Length window for line inductance, inferred from short- and open-circuit impedances

Model and conventions

A uniform line has resistance R, inductance L and capacitance C per unit length, all positive and independent of frequency, and no shunt conductance. Voltage V and current I obey the telegraph equations

∂V/∂x = −RI − L ∂I/∂t,  ∂I/∂x = −C ∂V/∂t.

Harmonic signals vary as exp(jωt), with j² = −1 and ω = 2πf. Write

z = R + jωL,  y = jωC,  γ = √(zy),  Z_c = √(z/y),  Z₀ = √(L/C),

where the roots have positive real part. The phase of z is φ, so that tan φ = ωL/R.

By convention, inductance matters for a signal of rise time t_r on a line of length ℓ when two conditions hold: t_r is shorter than the round trip of a wave front, and the front loses less than a factor e in one passage.

Statements

1. Window. Inductance matters for ℓ₁ < ℓ < ℓ₂, where

ℓ₁ = t_r/(2√(LC)),  ℓ₂ = (2/R)√(L/C).  (1)

The ratio of the bounds is

W = ℓ₂/ℓ₁ = 4L/(R t_r) = 4 tan φ/(ω t_r).  (2)

The window exists if and only if W > 1, that is, t_r < 4L/R.

2. Inversion. Let a test line of length d have input impedance Z_s with its far end shorted and Z_o with its far end open. With g = γd,

Z_c = √(Z_s Z_o),  tanh g = Z_s/Z_c,  z = gZ_c/d,  y = g/(Z_c d).  (3)

Then R = Re z, L = Im z/ω and C = Im y/ω. The branch of g is the one for which y has a phase of 90°.

3. Errors. Let the relative errors of the two magnitudes and the errors of the two phases, in radians, be independent, with zero mean and the same standard deviation σ. Take d, f and t_r as free of error. To first order in the errors, a quantity Q proportional to R^a L^b C^c has the standard error σ_Q given by

σ_Q/Q = σ √[(|p − q|² + |k|² |p + q|²)/2],  (4)

where

k = sinh(2g)/(2g),  p = a(1 + j tan φ) + b(1 − j cot φ),  q = c.

The phases of z and y each have the standard error ε = σ√[(1 + |k|²)/2], and

σ_R/R = ε/cos φ,  σ_L/L = ε/sin φ,  σ_C/C = ε,  σ_W/W = 2ε/sin 2φ.  (5)

Problem

A model line stands for a minimum-pitch copper wire. The following readings, made for this exercise and rounded as data are, belong to a test length d = 20 µm at f = 100 GHz.

Far end shorted: |Z_s| = 374 Ω, phase −17.1°
Far end open: |Z_o| = 426 Ω, phase −71.9°

The assumed error is σ = 0.002, which for the phases is 0.11°. Find R, L and C with their errors, and decide whether inductance matters at any length for t_r = 10 ps.

Answer

Equations (3) give |Z_c| = 399.2 Ω at a phase of -44.50°, and g = 0.7014 + j0.7151 on the principal branch. Hence |k| = 1.07 and ε = 0.00208 rad, or 0.12°.

The phase of y comes out as 90.06°, within one standard error of 90°. The neighbouring branches g + jπ and g − jπ give 124° and -29° and are rejected. The phase of z is φ = 1.06°. Equations (1), (2), (4) and (5) then yield:

R = 19.99 ± 0.04 kΩ/mm
L = 0.59 ± 0.07 nH/mm
C = 0.1997 ± 0.0004 pF/mm
ℓ₁ = 0.46 ± 0.03 mm
ℓ₂ = 5.4 ± 0.3 µm
4L/R = 0.117 ± 0.013 ps
W = 0.0117 ± 0.0013

The exponents (a, b, c) used in (4) are (0, −1/2, −1/2) for ℓ₁, (−1, 1/2, −1/2) for ℓ₂, and (−1, 1, 0) for W and 4L/R.

The upper bound lies below the lower one, so the window is empty: at this rise time inductance matters at no length of the model line.

The comparison of the two bounds in (1) is extended to other rise times in the plot, with R, L and C held at their inferred values. The bound ℓ₁ is proportional to t_r and crosses the constant ℓ₂ = 5.4 µm at t_r = 4L/R = 0.117 ps, so the window is the wedge between the two lines to the left of the crossing. At the given t_r = 10 ps, ℓ₁ exceeds ℓ₂ by a factor of 85.

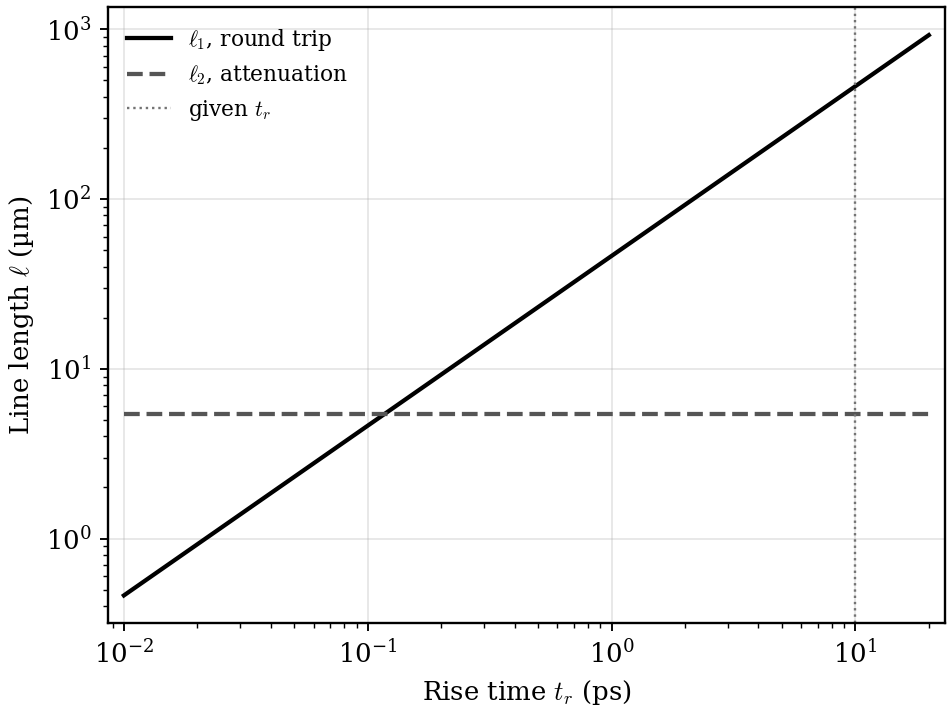

The readings were made, with small offsets, from a line with the assumed values R = 20 kΩ/mm, L = 0.6 nH/mm and C = 0.2 pF/mm. Each inferred value lies within one standard error of its assumed value.

Proof of the window

Apply a unit voltage step at x = 0 to a semi-infinite line at rest. With the Laplace variable s, the telegraph equations give the transformed voltage exp(−γℓ)/s at x = ℓ, where γ = √((R + sL)sC). For large s,

γ = s√(LC) √(1 + R/(sL)) = s√(LC) + R/(2Z₀) + O(1/s).

The first term delays the signal by ℓ√(LC). By the initial-value theorem, applied after this delay is removed, the front arrives with the height exp(−Rℓ/(2Z₀)).

The first condition is therefore t_r < 2ℓ√(LC), or ℓ > ℓ₁. The second is Rℓ/(2Z₀) < 1, or ℓ < ℓ₂. In the ratio ℓ₂/ℓ₁ the capacitance cancels, and L/R = tan φ/ω gives the last form of (2). A length that meets both conditions exists when this ratio exceeds one, and not otherwise.

Proof of the inversion

For harmonic signals dV/dx = −zI and dI/dx = −yV. Integration along the test line gives

V(0) = V(d) cosh g + Z_c I(d) sinh g,
I(0) = (V(d)/Z_c) sinh g + I(d) cosh g.

Setting V(d) = 0 gives Z_s = Z_c tanh g, and setting I(d) = 0 gives Z_o = Z_c coth g. Their product is Z_c². Together with γZ_c = z and γ/Z_c = y, this proves (3).

The value of tanh g fixes g up to a multiple of jπ. Adding such a multiple leaves the positive real part of g unchanged, so each branch has a different phase of g and hence of y. At most one branch therefore gives y a phase of 90°.

Proof of the error formulas

Put u = δ ln Z_s and v = δ ln Z_o. The real part of each is the relative error of the magnitude, and the imaginary part is the error of the phase. From (3),

δ ln Z_c = (u + v)/2,  δ ln tanh g = (u − v)/2.

The derivative of ln tanh g is 2/sinh 2g, so δg/g = k(u − v)/2. It follows that

δ ln z = k(u − v)/2 + (u + v)/2,
δ ln y = k(u − v)/2 − (u + v)/2.

Since δR = Re δz, ω δL = Im δz and ω δC = Im δy,

δR/R = Re[(1 + j tan φ) δ ln z],
δL/L = Re[(1 − j cot φ) δ ln z],
δC/C = Re[δ ln y].

Adding these with the weights a, b and c gives

δQ/Q = Re[p δ ln z + q δ ln y] = Re[w₊u + w₋v],

with w± = [(p − q) ± k(p + q)]/2. For any complex w, the term Re(wu) = Re w Re u − Im w Im u has the variance |w|²σ², and the same holds for v. The variances add, and the parallelogram identity gives

|w₊|² + |w₋|² = (|p − q|² + |k|² |p + q|²)/2,

which proves (4).

When q = 0 the result reduces to ε|p|, and when p = 0 to ε|q|. The phase errors of z and y correspond to (p, q) = (−j, 0) and (0, −j), so both have the standard error ε. For R, L and W, |p| equals 1/cos φ, 1/sin φ and tan φ + cot φ = 2/sin 2φ. For C, q = 1. This proves (5).

Consequences

By (5), the relative error of L is cot φ times that of R, here 11% against 0.21%. The verdict survives this uncertainty. By (2), a window requires φ to exceed arctan(ωt_r/4) = 57.5°, whereas the data give 1.06° ± 0.12°. Because φ is the phase of gZ_c, the verdict does not depend on the value taken for d.

The attenuation exponent of the front is ℓ/ℓ₂. At the shortest length that meets the round-trip condition it is already 1/W = 85. At the same L and t_r, a window would open for R below 4L/t_r = 0.23 kΩ/mm.

A negative phase of Z_s is compatible with a positive L. Expanding Z_s = zd(1 − g²/3 + …) to first order in ω gives

Im Z_s = ωd(L − R²Cd²/3) = ωLd[1 − 4d²/(3ℓ₂²)].

This is negative for d > (√3/2)ℓ₂ = 4.7 µm, a length that the test line exceeds.

The test length enters the errors through k, whose magnitude grows as exp(2 Re g)/(4|g|) for large Re g. For a test line of 100 µm with the same f and σ, |k| would be 55 and (5) would give σ_L/L = 4.3. The first-order standard error of L would then exceed L itself.